# Phosphorus and arsenic potentials on the hydride scale: limits and scaling

## The scale and its dimensions

Let X be P or As. For ideal gases, the reaction

$$\mathrm{XH_3}=\tfrac12\mathrm{X_2}+\tfrac32\mathrm{H_2}$$

has the dimensionless equilibrium constant $K$, with standard pressure $p^\circ=$ 10⁵ Pa. Define $\eta=p_{\mathrm{H_2}}/p^\circ$, $y=p_{\mathrm{X_2}}/p^\circ$ and the hydride ratio $r=p_{\mathrm{XH_3}}/p_{\mathrm{H_2}}$. Mass action gives $K=y^{1/2}\eta^{3/2}/(r\eta)$, hence

$$y=\frac{K^2r^2}{\eta}.$$

At equal $r$ and temperature, the X₂ pressure varies inversely with hydrogen pressure. The potential of X, relative to half a mole of X₂ at $p^\circ$, is

$$\Delta\mu_X=\tfrac12RT\ln y=RT\ln\left(Kr/\sqrt{\eta}\right).$$

The reaction gains one mole of gas, so $K_p=Kp^\circ$ is a pressure. The four pressures $p_{\mathrm{X_2}}$, $p_{\mathrm{XH_3}}$, $p_{\mathrm{H_2}}$ and $K_p$ form three dimensionless groups, related by

$$\frac{p_{\mathrm{X_2}}}{p_{\mathrm{H_2}}}=\left(\frac{K_p}{p_{\mathrm{H_2}}}\right)^2r^2.$$

## Supplied ratio and actual ratio

Two limits of gas kinetics fix $r$. In a *frozen* gas the hydride does not decompose, and $r$ equals the supplied ratio $s$. Then $y$ describes the potential of a surface that equilibrates with the hydride and hydrogen and releases no X₂ or X₄, not the dimer content of the gas.

In an *equilibrated* gas, X is shared among XH₃, X₂ and X₄. Let $K_4$ be the constant of $2\mathrm{X_2}=\mathrm{X_4}$, so that $p_{\mathrm{X_4}}/p^\circ=K_4y^2$. Hold temperature, volume and hydrogen pressure fixed, and let no condensed X form. Conservation of X gives

$$s\eta=r\eta+2y+4K_4y^2.$$

With the surviving hydride fraction $u=r/s$, this becomes

$$1=u+\lambda u^2+\mu u^4,\qquad \lambda=\frac{2K^2s}{\eta^2},\qquad \mu=\frac{4K_4K^4s^3}{\eta^3}.$$

The right side of the balance rises with $u$, from 0 at $u=0$ to at least 1 at $u=1$, so there is one root in this interval.

## Three regimes with leading corrections

**Hydride regime**, $\lambda,\mu\ll1$. Setting $u=1$ in the small terms gives $u\simeq1-\lambda-\mu$, and

$$y\simeq\frac{K^2s^2}{\eta}(1-2\lambda-2\mu).$$

**Tetramer regime**, $\mu^{-1/4}\ll1$ and $\lambda\mu^{-1/2}\ll1$. Write $u=\mu^{-1/4}(1+\delta)$. To first order, $4\delta=-(\mu^{-1/4}+\lambda\mu^{-1/2})$, so

$$y\simeq\frac12\sqrt{\frac{s\eta}{K_4}}\left[1-\frac{\mu^{-1/4}+\lambda\mu^{-1/2}}2\right].$$

**Dimer regime**, $\lambda^{-1/2}\ll1$ and $\mu\lambda^{-2}\ll1$. Write $u=\lambda^{-1/2}(1+\delta)$. Then $2\delta=-(\lambda^{-1/2}+\mu\lambda^{-2})$, and

$$y\simeq\frac{s\eta}{2}\left[1-\lambda^{-1/2}-\mu\lambda^{-2}\right].$$

The leading powers of $y$ are:

| Regime | $s$ | $\eta$ | $K$ | $K_4$ |
|---|---:|---:|---:|---:|
| Hydride | 2 | −1 | 2 | 0 |
| Tetramer | 1/2 | 1/2 | 0 | −1/2 |
| Dimer | 1 | 1 | 0 | 0 |

With the other parameters fixed, the limits are:

- **Supply:** small $s$ gives hydride; large $s$ gives tetramer.
- **Hydrogen:** small $\eta$ gives dimer; large $\eta$ gives hydride.
- **Decomposition constant:** small $K$ gives hydride. Large $K$ gives tetramer if $K_4s\eta\gg1$ and dimer if $K_4s\eta\ll1$, because $\mu/\lambda^2=K_4s\eta$.
- **Association constant:** large $K_4$ gives tetramer. Small $K_4$ gives hydride if $\lambda\ll1$ and dimer if $\lambda\gg1$.

## Crossovers

Equating leading terms places the dimer–tetramer and tetramer–hydride crossovers at

$$\eta_{DT}=\frac1{K_4s},\qquad \eta_{TH}=s(4K_4K^4)^{1/3}.$$

The tetramer window is open if $\eta_{DT}<\eta_{TH}$, which requires

$$s>s_c=2^{-1/3}(K_4K)^{-2/3}.$$

Below $s_c$, the dimer and hydride asymptotes meet at $\eta=K\sqrt{2s}$.

Near $\eta_{TH}$, drop the dimer term. Then $\mu=(1-u)/u^4$, and at fixed $s$

$$y\propto u^{2/3}(1-u)^{1/3}.$$

Its maximum is at $u=2/3$, where $\mu=27/16$ and $\eta=(16/27)^{1/3}\eta_{TH}$. The X₂ pressure thus peaks when one third of the supplied hydride has decomposed.

## Phosphidation of a nickel film at 650 K

Take a model phosphorus gas with assumed $K=$ 0.5, assumed $K_4=$ 10¹⁰ and supplied ratio $s=$ 0.01. The crossover hydrogen pressures are 0.00100 Pa and 1.36 × 10⁶ Pa; the window closes at $s_c=$ 2.71 × 10⁻⁷. Both pressures below lie in the tetramer window.

| H₂ pressure (Pa) | P₂ scale, frozen (Pa) | P₂, equilibrated (Pa) | Surviving hydride (%) |
|---:|---:|---:|---:|
| 10⁴ | 25 | 0.0156 | 2.50 |
| 10⁵ | 2.50 | 0.0465 | 13.6 |

Raising hydrogen pressure tenfold lowers the frozen-gas potential by $\tfrac12RT\ln10=$ 6.22 kJ/mol. In the equilibrated gas it raises the potential, because the supplied phosphorus rises with hydrogen at fixed $s$.

How far does this rise with hydrogen pressure continue? The plot shows the P₂ pressure of the equilibrated gas and its leading tetramer term at 650 K, with $K=$ 0.5, $K_4=$ 10¹⁰ and $s=$ 0.01 held fixed; vertical lines mark the two crossovers. The P₂ pressure rises through the dimer and tetramer regimes, peaks just below the tetramer–hydride crossover and then falls in the hydride regime.

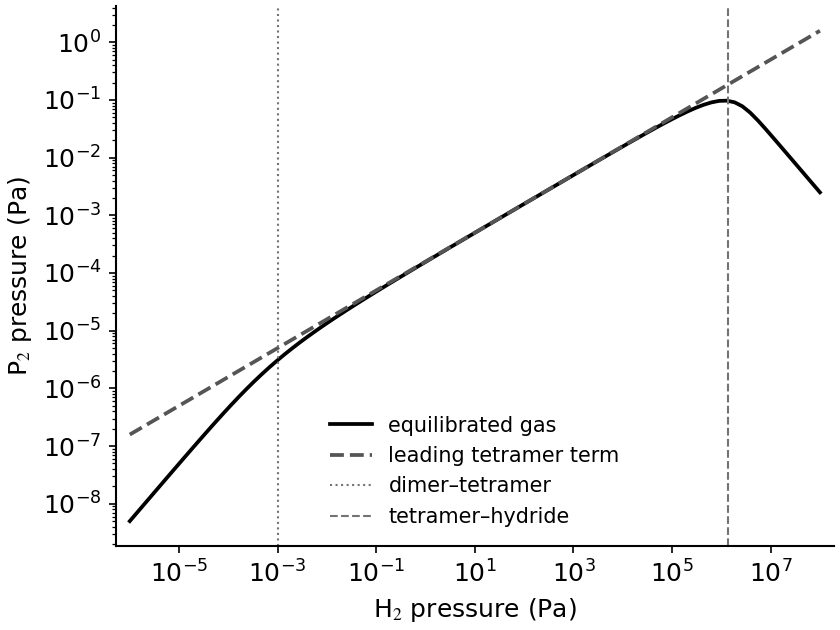

Let the model film convert from a lower to a higher nickel phosphide, both pure solids, at an assumed P₂ pressure $p^*=$ 10⁻⁷ Pa. Let its uptake leave the gas unchanged, and in the frozen gas let its surface equilibrate with the hydride and hydrogen and release no P₂ or P₄. With $y^*=p^*/p^\circ$, the threshold ratio is

$$r^*=\frac{\sqrt{y^*\eta}}K.$$

At 10⁴ Pa hydrogen, $r^*=$ 6.32 × 10⁻⁷. The equilibrated gas needs the supply

$$s^*=r^*+\frac{2y^*+4K_4y^{*2}}\eta,$$

which exceeds $r^*$ by a fraction 3.23 × 10⁻⁵. Both gases in the table exceed the threshold and favour the higher phosphide. At equal temperature, a tenfold higher hydrogen pressure raises $r^*$ by $\sqrt{10}$.